## Primary current distribution for facing electrodes flush in channel walls

### Premises and conventions

An electrolyte fills the channel $-\infty<x<\infty$, $0<y<h$. One electrode occupies $|x|<L/2$ of the wall $y=0$, and an equal one faces it on the wall $y=h$. Both are flush with the walls. The coordinate $x$ is measured from the electrode centre. The premises are:

1. The conductivity $\kappa$ is uniform and the current density follows Ohm's law, $\mathbf i=-\kappa\nabla\phi$, where $\phi$ is the potential in the solution.
2. The state is steady, so charge conservation gives $\nabla\cdot\mathbf i=0$ and therefore $\nabla^2\phi=0$.
3. The solution next to each electrode is equipotential: $\phi=V/2$ at the lower electrode (the anode) and $\phi=-V/2$ at the upper one (the cathode), with $V>0$. This condition defines the primary distribution.
4. The remaining walls are insulating: $\partial\phi/\partial y=0$ for $|x|>L/2$ on $y=0$ and $y=h$.
5. The field does not vary along the third direction, in which the cell has width $b$. The potential is bounded and the total dissipated power is finite.

Define

$$
\varepsilon=\frac{\pi L}{2h},\qquad m=\tanh^2\varepsilon,\qquad
K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}} .
$$

The argument of the complete elliptic integral $K$ is the parameter $m$, which is the square of the modulus. The local current density $i(x)$ is the normal component leaving the anode, and $i_{\rm avg}$ is its mean over the length $L$. The result to be derived is

$$
\frac{i(x)}{i_{\rm avg}}=\frac{\varepsilon\cosh\varepsilon}{K(m)\sqrt{\sinh^2\varepsilon-\sinh^2(\pi x/h)}},\qquad |x|<\frac L2 .
$$

### The potential is unique

Let $\delta$ be the difference of two potentials that satisfy the premises. It is harmonic and bounded, vanishes on the electrodes, has zero normal derivative on the insulation, and has a finite integral of $|\nabla\delta|^2$.

Cut the channel at $x=\pm X$ and remove a half disc of radius $r$ around each of the four electrode edges. On the remaining region, Green's identity gives

$$
\int|\nabla\delta|^2\,dx\,dy=\int_{\rm cuts}\delta\,\frac{\partial\delta}{\partial n}\,d\ell ,
$$

because the integrand on the right vanishes on electrodes and insulation.

Let $A(r)$ be the integral of $|\nabla\delta|^2$ along the four arcs, whose total length is $4\pi r$. Since $\int A\,dr$ is finite, there is a sequence $r\to0$ on which $rA(r)\to0$; otherwise $A$ would exceed a constant times $1/r$ near $r=0$ and its integral would diverge. By the Cauchy–Schwarz inequality,

$$
\int_{\rm arcs}|\nabla\delta|\,d\ell\le\sqrt{4\pi r\,A(r)}\to0 .
$$

Let $B(X)$ be the integral of $|\nabla\delta|^2$ over the two end sections, whose total length is $2h$. Since $\int B\,dX$ is finite, there is a sequence $X\to\infty$ on which $B\to0$, and the integral of $|\nabla\delta|$ over the ends is at most $\sqrt{2hB}\to0$.

As $\delta$ is bounded, all cut terms vanish in the limit. Hence $\nabla\delta=0$ throughout the channel, and $\delta=0$ because it vanishes on the electrodes. A potential that meets the premises is therefore the solution, however it was found.

### Reduction to a quarter of the cell

We seek a potential that is even in $x$ and odd about the midplane $y=h/2$. It suffices to construct it in the quarter region $x>0$, $0<y<h/2$, with these boundary conditions:

- $\phi=V/2$ on the electrode, $y=0$, $0<x<L/2$;
- $\partial\phi/\partial y=0$ on the insulation, $y=0$, $x>L/2$;
- $\partial\phi/\partial x=0$ on the symmetry line $x=0$;
- $\phi=0$ on the midplane $y=h/2$.

The reflection principle then continues $\phi$ harmonically across the symmetry line and the midplane. Their intersection is an isolated point at which $\phi$ is bounded, so it is a removable singularity.

### First map: quarter region to half-plane

Let $z=x+\mathrm i y$, where the upright $\mathrm i$ is the imaginary unit, and set

$$
t=\sinh^2\frac{\pi z}{h}=\frac12\left(\cosh\frac{2\pi z}{h}-1\right).
$$

Write $2\pi z/h=p+\mathrm i q$. In the quarter region, $p>0$ and $0<q<\pi$. From

$$
\cosh(p+\mathrm i q)=\cosh p\cos q+\mathrm i\sinh p\sin q ,
$$

each fixed $p$ gives the upper half of an ellipse with semiaxes $\cosh p$ and $\sinh p$ and foci $\pm1$. As $p$ runs over all positive values, these confocal arcs cover the upper half-plane once. Subtracting 1 and halving preserves the half-plane, so $t$ maps the quarter region one-to-one onto $\operatorname{Im}t>0$.

The boundary pieces go to the real axis as follows.

| Boundary piece | Value of $t$ | Interval |
|---|---|---|
| Electrode | $\sinh^2(\pi x/h)$ | $0<t<a^2$ |
| Insulation | $\sinh^2(\pi x/h)$ | $t>a^2$ |
| Symmetry line | $-\sin^2(\pi y/h)$ | $-1<t<0$ |
| Midplane | $-\cosh^2(\pi x/h)$ | $t<-1$ |

Here $a=\sinh\varepsilon$, because $\pi x/h=\varepsilon$ at the electrode edge $x=L/2$. The last row uses $\sinh(u+\mathrm i\pi/2)=\mathrm i\cosh u$.

### Second map: half-plane to rectangle

The boundary alternates between equipotential and insulated pieces. On a rectangle with the same alternation the potential is linear, so we apply the Schwarz–Christoffel map with right angles at $t=-1,0,a^2,\infty$:

$$
\omega(t)=\int_0^t\frac{d\tau}{2\sqrt{\tau\,(a^2-\tau)(1+\tau)}} .
$$

The root is positive for $0<\tau<a^2$ and is continued through the upper half-plane. Define the positive lengths

$$
Q=\int_0^{a^2}\frac{d\tau}{2\sqrt{\tau(a^2-\tau)(1+\tau)}},\qquad
P=\int_0^1\frac{dp}{2\sqrt{p\,(a^2+p)(1-p)}} .
$$

Follow $\omega$ along the real axis:

- For $0<t<a^2$ the integrand is positive, so $\omega$ runs along the real axis from $0$ to $Q$.
- For $t>a^2$ the continuation gives $\sqrt{a^2-\tau}=-\mathrm i\sqrt{\tau-a^2}$. The integrand is $\mathrm i$ times a positive number, and $\omega$ moves vertically upward from $Q$.
- From $t=0$ to $t=-1$, put $\tau=-p$. Then $\sqrt\tau=\mathrm i\sqrt p$ and $d\tau=-dp$, so $d\omega$ is $\mathrm i$ times a positive number. Thus $\omega$ moves upward from $0$ to $\mathrm iP$.
- From $t=-1$ to $-\infty$, $\sqrt{1+\tau}$ contributes a second factor $\mathrm i$. With $d\tau=-dp$, $d\omega$ is real and positive, so $\omega$ moves to the right from $\mathrm iP$.

The integrand decays as $|\tau|^{-3/2}$, so a large semicircle contributes nothing in the limit. The two routes to infinity therefore meet, and the meeting point is $Q+\mathrm iP$. As the boundary is traversed once, the argument principle shows that $\omega$ maps the half-plane one-to-one onto the interior of the rectangle with corners $0$, $Q$, $Q+\mathrm iP$, $\mathrm iP$.

### The potential

In the quarter region take

$$
\phi=\frac V2\left(1-\frac{\operatorname{Im}\omega}{P}\right).
$$

It is harmonic, since it is the imaginary part of an analytic function apart from constants. It equals $V/2$ on the electrode, where $\operatorname{Im}\omega=0$, and zero on the midplane, where $\operatorname{Im}\omega=P$. On the insulation and the symmetry line, $\operatorname{Re}\omega$ is constant. By the Cauchy–Riemann equations, the normal derivative of $\operatorname{Im}\omega$ is, up to sign, the tangential derivative of $\operatorname{Re}\omega$, which is zero.

The potential is bounded because $0\le\operatorname{Im}\omega\le P$. Moreover,

$$
|\nabla\phi|^2=\left(\frac{V}{2P}\right)^2\left|\frac{d\omega}{dz}\right|^2 ,
$$

and $|d\omega/dz|^2$ is the ratio of areas under the map. The integral of $|\nabla\phi|^2$ over the quarter region is thus $(V/2P)^2PQ=V^2Q/(4P)$, which is finite. All premises are met, so the reflected $\phi$ is the unique solution.

### Local current density

At the anode the current leaves in the direction $+y$. With the Cauchy–Riemann equation $\partial_y\operatorname{Im}\omega=\partial_x\operatorname{Re}\omega$,

$$
i(x)=-\kappa\left.\frac{\partial\phi}{\partial y}\right|_{y=0}
=\frac{\kappa V}{2P}\,\frac{d\omega}{dx}.
$$

For $0<x<L/2$, let $u=\pi x/h$, so that $t=\sinh^2u$. The chain rule gives

$$
\frac{d\omega}{dx}
=\frac{1}{2\sinh u\,\cosh u\,\sqrt{a^2-\sinh^2u}}\;\frac{2\pi}{h}\sinh u\cosh u
=\frac{\pi/h}{\sqrt{\sinh^2\varepsilon-\sinh^2(\pi x/h)}} .
$$

Here $\sqrt{1+t}=\cosh u$ was used. Therefore

$$
i(x)=\frac{\pi\kappa V}{2hP}\,\frac{1}{\sqrt{\sinh^2\varepsilon-\sinh^2(\pi x/h)}} .
$$

Evenness in $x$ extends this to $-L/2<x<0$, and continuity extends it to $x=0$. Oddness about the midplane makes $\partial\phi/\partial y$ equal at $(x,0)$ and $(x,h)$, so the cathode receives the same distribution.

### Average current density

Integrating $d\omega/dx$ over half the electrode gives $Q$. Hence

$$
i_{\rm avg}=\frac2L\int_0^{L/2}i\,dx=\frac{2}{L}\,\frac{\kappa V}{2P}\,Q=\frac{\kappa VQ}{LP}.
$$

To evaluate $Q$, first put $\tau=s^2$ and then $s=a\cos\theta$:

$$
Q=\int_0^a\frac{ds}{\sqrt{(a^2-s^2)(1+s^2)}}
=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+a^2\cos^2\theta}} .
$$

Since $1+a^2=\cosh^2\varepsilon$,

$$
1+a^2\cos^2\theta=\cosh^2\varepsilon-\sinh^2\varepsilon\sin^2\theta
=\cosh^2\varepsilon\,(1-m\sin^2\theta),
$$

and therefore

$$
Q=\frac{K(m)}{\cosh\varepsilon}.
$$

Dividing $i(x)$ by $i_{\rm avg}$ cancels $\kappa$, $V$ and $P$:

$$
\frac{i(x)}{i_{\rm avg}}
=\frac{\pi L}{2h}\,\frac{1}{Q\sqrt{\sinh^2\varepsilon-\sinh^2(\pi x/h)}}
=\frac{\varepsilon\cosh\varepsilon}{K(m)\sqrt{\sinh^2\varepsilon-\sinh^2(\pi x/h)}} .
$$

This is the stated result. Under the premises, the normalised distribution depends on the position $x/L$ and the ratio $L/h$ alone.

### Cell resistance

The length $P$ follows in the same way. With $p=s^2$ and $s=\cos\theta$,

$$
P=\int_0^1\frac{ds}{\sqrt{(a^2+s^2)(1-s^2)}}
=\int_0^{\pi/2}\frac{d\theta}{\sqrt{\cosh^2\varepsilon-\sin^2\theta}}
=\frac{K(1-m)}{\cosh\varepsilon},
$$

because $1/\cosh^2\varepsilon=1-m$. The total current is $I=bLi_{\rm avg}=\kappa bVQ/P$, so the ohmic resistance $R=V/I$ is

$$
R=\frac{1}{\kappa b}\,\frac{K(1-m)}{K(m)} .
$$

The dissipated power provides a check. The four quarters give $\kappa b\cdot4\cdot V^2Q/(4P)=\kappa bV^2Q/P$, which equals $VI$.

### Consequences

**Centre and crossing point.** At $x=0$,

$$
\frac{i(0)}{i_{\rm avg}}=\frac{\varepsilon}{K(m)\tanh\varepsilon}.
$$

The density increases strictly with $|x|$, because $\sinh^2(\pi x/h)$ does. Its normalised mean is 1, so the central value is below 1. The density grows without bound toward the edge, so it equals its average at one distance $x_*$ on each side. Setting the ratio to 1 gives

$$
x_*=\frac h\pi\,\operatorname{arsinh}\sqrt{\sinh^2\varepsilon-\left(\frac{\varepsilon\cosh\varepsilon}{K(m)}\right)^2}.
$$

**Edge.** Let $d=L/2-|x|$. As $d\to0$, the first-order expansion is

$$
\sinh^2\varepsilon-\sinh^2\left(\varepsilon-\frac{\pi d}{h}\right)\simeq\frac{2\pi d}{h}\sinh\varepsilon\cosh\varepsilon ,
$$

which gives

$$
\frac{i}{i_{\rm avg}}\simeq\frac{\varepsilon}{K(m)}\sqrt{\frac{h\coth\varepsilon}{2\pi d}} .
$$

The density diverges as $d^{-1/2}$. This singularity is integrable, so the current near the edge is finite.

**Share of the outer strips.** The substitution $\sinh(\pi x/h)=\sinh\varepsilon\cos\theta$ used for $Q$ also gives the fraction of the total current carried by $|x|>X$:

$$
S(X)=\frac{1}{K(m)}\int_0^{\theta_X}\frac{d\theta}{\sqrt{1-m\sin^2\theta}},\qquad
\cos\theta_X=\frac{\sinh(\pi X/h)}{\sinh\varepsilon}.
$$

**Short electrodes.** Let $\varepsilon\to0$ at fixed $x/L$. Then $K(m)\to\pi/2$, and the hyperbolic sines may be replaced by their arguments:

$$
\frac{i}{i_{\rm avg}}\to\frac{2}{\pi\sqrt{1-(2x/L)^2}} .
$$

**Long electrodes.** As $m\to1$, $K(m)=\ln\!\left(4/\sqrt{1-m}\right)+o(1)$. With $\sqrt{1-m}=1/\cosh\varepsilon$ this becomes $K(m)=\varepsilon+\ln2+o(1)$. At fixed $|x|/L<1/2$, $\sinh^2(\pi x/h)/\sinh^2\varepsilon\to0$, so $i/i_{\rm avg}\to1$. In the same limit $K(1-m)\to\pi/2$, and

$$
\frac{1}{\kappa bR}=\frac Lh+\frac{2\ln2}{\pi}+o(1).
$$

The first term is the conductance of a uniform field between the electrodes, and the second is the contribution of the two ends.

Compared with the short-electrode limit, the distributions for $L/h=1$, 2 and 5 are progressively flatter and closer to the average over the central part of the electrode. The figure shows $i/i_{\rm avg}$ against $x/L$ from the centre to just short of one edge, with $L/h$ fixed along each curve. At larger $L/h$ the steep rise is confined to a smaller fraction of the electrode next to the edge.

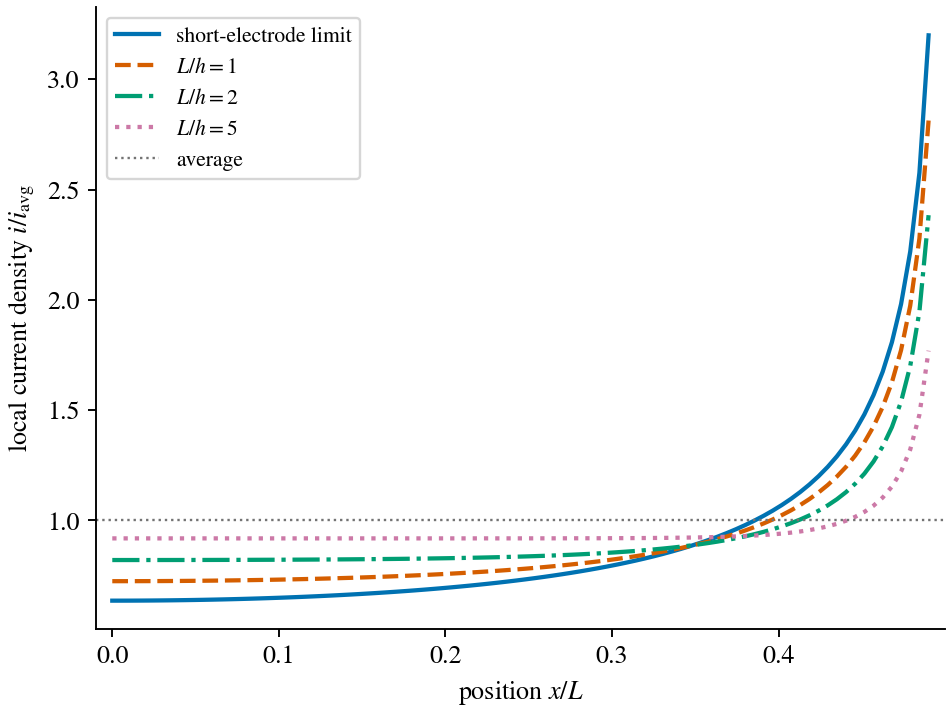

### Numerical illustration: a square-gap test cell

Take $L=1$ cm and $h=1$ cm. Then $\varepsilon=\pi/2$, and

$$
m=0.8412,\qquad K(m)=2.363,\qquad K(1-m)=1.639.
$$

The distribution formula gives the following values.

| $\lvert x\rvert/L$ | $i/i_{\rm avg}$ |
|---|---|
| 0 | 0.725 |
| 1/8 | 0.736 |
| 1/4 | 0.783 |
| 3/8 | 0.942 |
| 7/16 | 1.22 |

The local density equals the average at $x_*=0.395$ cm from the centre. The two outer strips with $|x|>2L/5$ make up 1/5 of the electrode area and carry 36.9 percent of the current. The dimensionless resistance is $\kappa bR=0.694$. It is below the value $h/L=1$ for a uniform field confined between the electrodes, since current also spreads into the channel beyond their edges.